# Four-moment heat flux between parallel plates

## Premises and conventions

1. Plates at $x=0$ (temperature $T_h$) and $x=d$ (temperature $T_c<T_h$) enclose a monatomic gas of molecular mass $m$. The state is steady, depends on $x$ alone, has no transverse flow and is free of external forces. The plates are impermeable.
2. The gas obeys the Boltzmann equation for Maxwell molecules: the product $B=g\sigma$ of relative speed and differential cross-section depends on the deflection angle $\chi$ alone. The integral $A=\int B\sin^2\chi\,d\Omega$ is positive and finite.
3. Accommodation is full: molecules leave each plate with a half-range Maxwellian at the plate's temperature.
4. Lees' closure: at each $x$ the distribution is
$$f=f_1\ (c_x>0),\qquad f=f_2\ (c_x<0),\qquad f_j=n_j\left(\frac{m}{2\pi k_BT_j}\right)^{3/2}e^{-mc^2/2k_BT_j}.$$
The four functions $n_1,n_2,T_1,T_2$ of $x$ are fixed by four moments of the Boltzmann equation, with weights $1,\ mc_x,\ \tfrac12mc^2,\ \tfrac12mc^2c_x$.
5. The temperature difference is small: $\varepsilon=\Delta T/T_0\ll1$, with $\Delta T=T_h-T_c$ and $T_0=\tfrac12(T_h+T_c)$. 

The heat flux $q=\int\tfrac12mc^2c_xf\,d^3c$ is positive from hot to cold. The pressure $p$ is that of the gas between the plates while heat flows.

## Step 1. Collision term of the heat-flux moment

For a weight $\psi$ the symmetrized collision term is
$$\int\psi J\,d^3c=\tfrac12\iint ff_*\int B\,(\psi'+\psi'_*-\psi-\psi_*)\,d\Omega\,d^3c\,d^3c_*,$$
where primes mark velocities after the collision. Let $\mathbf G=\tfrac12(\mathbf c+\mathbf c_*)$ and $\mathbf g=\mathbf c-\mathbf c_*$. A collision preserves $\mathbf G$ and $|\mathbf g|$. For $\psi=\tfrac12mc^2c_x$, inserting $\mathbf c=\mathbf G+\mathbf g/2$ and $\mathbf c_*=\mathbf G-\mathbf g/2$ gives
$$\psi+\psi_*=\tfrac m2\left[2\left(G^2+\tfrac14g^2\right)G_x+(\mathbf G\cdot\mathbf g)g_x\right].$$
The last term alone can change. The rotated vector is $\mathbf g'=\mathbf g\cos\chi+g\,\mathbf e\sin\chi$, with $\mathbf e$ a unit vector normal to $\mathbf g$. Averaging over the azimuth of $\mathbf e$, where $\langle e_ie_j\rangle=\tfrac12(\delta_{ij}-g_ig_j/g^2)$, gives
$$\langle g'_ig'_j\rangle-g_ig_j=-\tfrac32\sin^2\chi\left(g_ig_j-\tfrac13g^2\delta_{ij}\right).$$
Hence
$$\int\psi J\,d^3c=-\tfrac{3m}{8}A\iint ff_*\left[(\mathbf G\cdot\mathbf g)g_x-\tfrac13g^2G_x\right]d^3c\,d^3c_*.$$
Let $n=\int f\,d^3c$ and $S=\int c^2c_xf\,d^3c=2q/m$. The mean velocity vanishes: its $x$ component by impermeability, the others by premise 1. Since $\mathbf G\cdot\mathbf g=\tfrac12(c^2-c_*^2)$, the first term integrates to $nS$. In the second, $g^2G_x=\tfrac12(c^2+c_*^2-2\mathbf c\cdot\mathbf c_*)(c_x+c_{*x})$ also integrates to $nS$, because every cross term contains a mean velocity. The bracket therefore yields $\tfrac23nS$, and
$$\int\tfrac12mc^2c_xJ\,d^3c=-\tfrac12nA\,q.\tag{1}$$

## Step 2. Fourier conductivity of the same gas

In the continuum limit the leading distribution on the transport side of the moment equation is a local Maxwellian (first order of the Chapman–Enskog expansion). Its moment is $\int\tfrac12mc^2c_x^2f\,d^3c=\tfrac52\,pk_BT/m$, with $p=nk_BT$ uniform. With (1),
$$\frac{5pk_B}{2m}\frac{dT}{dx}=-\tfrac12nA\,q
\quad\Rightarrow\quad q=-\kappa\frac{dT}{dx},\qquad \kappa(T)=\frac{5k_B^2T}{mA}.\tag{2}$$
Thus $\kappa(T)=\kappa_0T/T_0$, with $\kappa_0=\kappa(T_0)$.

## Step 3. Moments of the two streams

Gaussian integration over $c_x>0$ gives for stream 1:

| weight in the integral over $f_1$ | value |
|---|---|
| $c_x$ | $n_1\sqrt{k_BT_1/2\pi m}$ |
| $mc_x^2$ | $\tfrac12n_1k_BT_1$ |
| $\tfrac12mc^2c_x$ | $2k_BT_1\,n_1\sqrt{k_BT_1/2\pi m}$ |
| $\tfrac12mc^2c_x^2$ | $\tfrac54n_1(k_BT_1)^2/m$ |

Stream 2 gives the same expressions with index 2. Those odd in $c_x$ change sign.

**Mass.** The flux is constant, and zero at the plates:
$$n_1\sqrt{T_1}=n_2\sqrt{T_2}\equiv N.$$

**Momentum.** The normal momentum flux is constant. Each half-Maxwellian contributes equally to the three diagonal stresses, so this flux equals the pressure:
$$p=\tfrac12k_B(n_1T_1+n_2T_2)=\tfrac12k_BN\left(\sqrt{T_1}+\sqrt{T_2}\right).$$

**Energy.** The flux $q$ is constant. Eliminating $N$ with the momentum relation,
$$q=2k_B\sqrt{\frac{k_B}{2\pi m}}\,N(T_1-T_2)=2pb\,s,\qquad b=\sqrt{\frac{2k_B}{\pi m}},\qquad s=\sqrt{T_1}-\sqrt{T_2}.\tag{3}$$
Since $q$ and $p$ are constant, $s$ is independent of $x$.

**Density and temperature.** The density is
$$n=\tfrac12(n_1+n_2)=\frac{N\left(\sqrt{T_1}+\sqrt{T_2}\right)}{2\sqrt{T_1T_2}}=\frac{p}{k_B\sqrt{T_1T_2}}.$$
The kinetic temperature, defined by $p=nk_BT$, is therefore $T=\sqrt{T_1T_2}$.

**Heat-flux moment.** The transported quantity is
$$\frac{5k_B^2}{4m}(n_1T_1^2+n_2T_2^2)=\frac{5k_B^2}{4m}N\left(T_1^{3/2}+T_2^{3/2}\right)=\frac{5pk_B}{2m}\left(T_1+T_2-\sqrt{T_1T_2}\right),$$
where the sum of cubes was factored and $N$ eliminated. Because $T_1+T_2=s^2+2T$, the last bracket equals $s^2+T$. Its derivative is $dT/dx$, since $s$ is constant. With (1),
$$\frac{5pk_B}{2m}\frac{dT}{dx}=-\tfrac12nA\,q=-\frac{pA}{2k_BT}\,q
\quad\Rightarrow\quad q=-\kappa(T)\frac{dT}{dx}.\tag{4}$$
The closure thus reproduces Fourier's law with the conductivity (2) without a condition on $d$. Rarefaction enters through the boundary values of $T$.

## Step 4. Boundary conditions

Full accommodation prescribes $T_1(0)=T_h$ and $T_2(d)=T_c$. The densities of the emitted streams follow from the mass relation. Since $\sqrt{T_2}=\sqrt{T_1}-s$,
$$T(0)=\sqrt{T_h}\left(\sqrt{T_h}-s\right),\qquad T(d)=\sqrt{T_c}\left(\sqrt{T_c}+s\right).\tag{5}$$
Integrating (4) across the gap with $\kappa=\kappa_0T/T_0$ gives
$$q\,d=\frac{\kappa_0}{2T_0}\left[T(0)^2-T(d)^2\right],\qquad q=2pb\,s.\tag{6}$$

Positive stream temperatures require $-\sqrt{T_c}<s<\sqrt{T_h}$. In this range the left side of (6) increases with $s$ and the right side decreases. At $s=0$ the left side is smaller. At $s=\sqrt{T_h}-\sqrt{T_c}$ the right side vanishes, because both boundary temperatures equal $\sqrt{T_hT_c}$, and the left side is larger. Hence there is one solution, and
$$0<s<\sqrt{T_h}-\sqrt{T_c}.\tag{7}$$

## Step 5. Small temperature difference

From (5),
$$T(0)-T(d)=\Delta T-s\left(\sqrt{T_h}+\sqrt{T_c}\right),$$
$$T(0)+T(d)=2T_0(1-\eta),\qquad \eta=\frac{s\left(\sqrt{T_h}-\sqrt{T_c}\right)}{2T_0}.$$
Define
$$H=\frac{pb}{\sqrt{T_0}}=p\sqrt{\frac{2k_B}{\pi mT_0}},\qquad \zeta=\frac{\sqrt{T_h}+\sqrt{T_c}}{2\sqrt{T_0}}.$$
Then $s(\sqrt{T_h}+\sqrt{T_c})=\zeta q/H$ by (3). Factoring the difference of squares in (6) gives
$$\frac{\zeta}{H}\,q+\frac{d}{\kappa_0(1-\eta)}\,q=\Delta T.\tag{8}$$

Both correction factors differ from 1 at second order. Since $(\sqrt{T_h}+\sqrt{T_c})^2\ge T_h+T_c=2T_0$,
$$\left(\sqrt{T_h}-\sqrt{T_c}\right)^2=\frac{\Delta T^2}{\left(\sqrt{T_h}+\sqrt{T_c}\right)^2}\le\frac{\Delta T^2}{2T_0}.$$
With (7) this gives $0<\eta<\varepsilon^2/4$. It also gives
$$1-\zeta^2=\frac{\left(\sqrt{T_h}-\sqrt{T_c}\right)^2}{4T_0}\le\frac{\varepsilon^2}{8}.$$
These bounds contain neither $p$ nor $d$, and both terms of (8) are positive. Setting $\zeta=1$ and $\eta=0$ therefore changes $q$ by a relative amount of order $\varepsilon^2$, uniformly in $p$ and $d$:
$$q\left(\frac1H+\frac d{\kappa_0}\right)=\Delta T.\tag{9}$$

## Step 6. The two limiting fluxes

Without collisions each stream keeps its plate temperature, so $T_1=T_h$ and $T_2=T_c$ throughout. Equation (3) then gives $2pb(\sqrt{T_h}-\sqrt{T_c})$, which to first order in $\varepsilon$ is
$$q_{fm}=H\Delta T=p\,\Delta T\sqrt{\frac{2k_B}{\pi mT_0}}.$$
The Fourier flux with gas temperatures equal to the plate temperatures is, to the same order, $q_c=\kappa_0\Delta T/d$. Dividing (9) by $q\,\Delta T$ gives
$$\boxed{\frac1q=\frac1{q_{fm}}+\frac1{q_c}}\tag{10}$$
All three fluxes refer to the same $p$, $T_0$ and $\Delta T$.

## Step 7. Knudsen number

Define the mean free path through the viscosity $\mu$ by $\lambda=(\mu/p)\sqrt{\pi k_BT_0/2m}$, and let $\mathrm{Kn}=\lambda/d$.

The viscosity follows from the weight $mc_xc_y$. Its pair sum is $m(2G_xG_y+\tfrac12g_xg_y)$. The azimuthal average of Step 1, with $\iint ff_*g_xg_y\,d^3c\,d^3c_*=2nP_{xy}/m$, gives the collision term $-\tfrac34nA\,P_{xy}$, where $P_{xy}$ is the shear stress formed with velocities relative to the mean flow.

For a slow shear flow $u_y(x)$ at uniform $p$ and $T$, a local Maxwellian gives the transport side $p\,du_y/dx$. Hence
$$P_{xy}=-\mu\frac{du_y}{dx},\qquad \mu=\frac{4k_BT}{3A},\qquad \frac{\kappa}{\mu}=\frac{15k_B}{4m}.$$
It follows that $\kappa_0/(Hd)=\tfrac{15}4\mathrm{Kn}$, and (10) becomes
$$q=\frac{q_c}{1+\tfrac{15}4\mathrm{Kn}}=\frac{q_{fm}}{1+\tfrac4{15}\mathrm{Kn}^{-1}}.$$
Thus $q\to q_c$ for $\mathrm{Kn}\to0$ and $q\to q_{fm}$ for $\mathrm{Kn}\to\infty$. Within the closure, (10) holds at every Knudsen number, because no step restricted $\mathrm{Kn}$.

## Numerical illustration: argon process gas

Argon is modelled as Maxwell molecules of mass 39.95 amu at $p=$ 20 Pa between fully accommodating plates $d=$ 1 mm apart. The plates are at 305 K and 295 K, so $T_0=$ 300 K and $\Delta T=$ 10 K. The conductivity $\kappa_0=$ 0.018 W/(m K) is an assumed model parameter, and the results below are those of the model.

| quantity | value |
|---|---|
| $H$ | 13.3 W/(m² K) |
| $q_{fm}=H\Delta T$ | 133 W/m² |
| $q_c=\kappa_0\Delta T/d$ | 180 W/m² |
| $\mathrm{Kn}=4\kappa_0/(15Hd)$ | 0.361 |
| $q$ from (10) | 76.5 W/m² |

By (9), the temperature difference divides into a drop $qd/\kappa_0=$ 4.25 K across the gas and a total of $q/H=$ 5.75 K at the plates. To first order each plate has half of this total, 2.88 K, since (5) gives $T_h-T(0)=s\sqrt{T_h}$ and $T(d)-T_c=s\sqrt{T_c}$.

The plot below shows the flux (10) and its two limits against pressure for argon, with $d=$ 1 mm, plates at 305 K and 295 K, and $\kappa_0=$ 0.018 W/(m K) held fixed. The flux follows $q_{fm}$ at low pressure and levels off towards $q_c$ at high pressure. The two limits cross at 27.1 Pa, where $q$ is half of either, and the example lies close to this crossing.

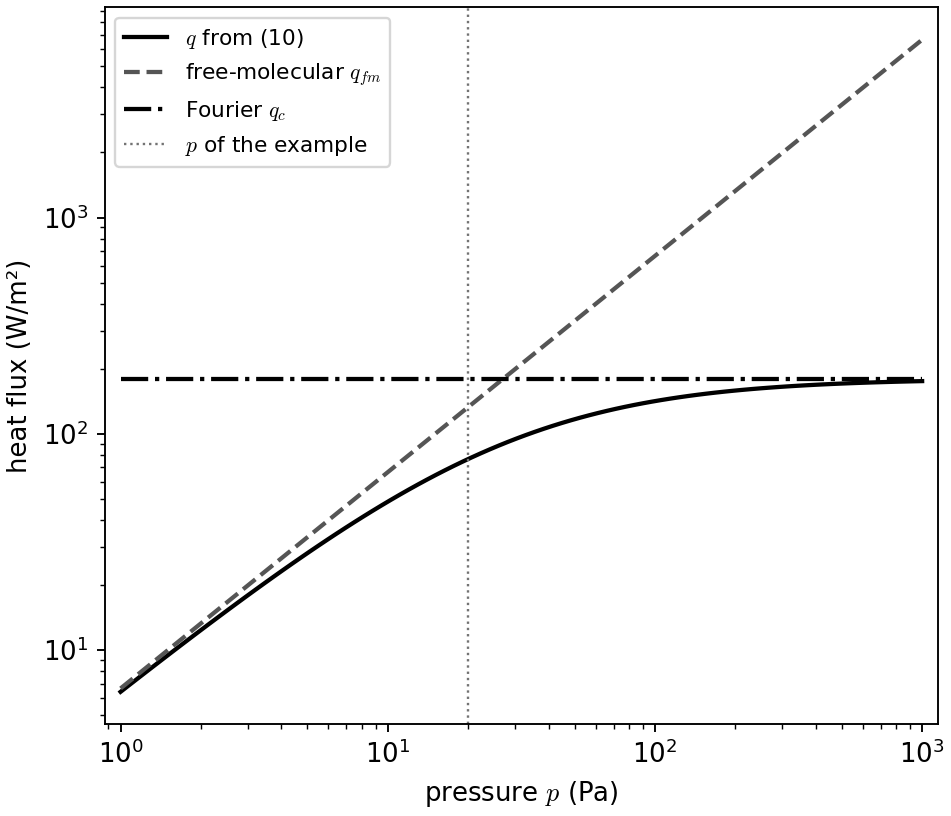

Solving (6) numerically without the small-difference step changes the flux by a relative amount of 1.4 × 10⁻⁵. The model heat flux between the plates is 76.5 W/m².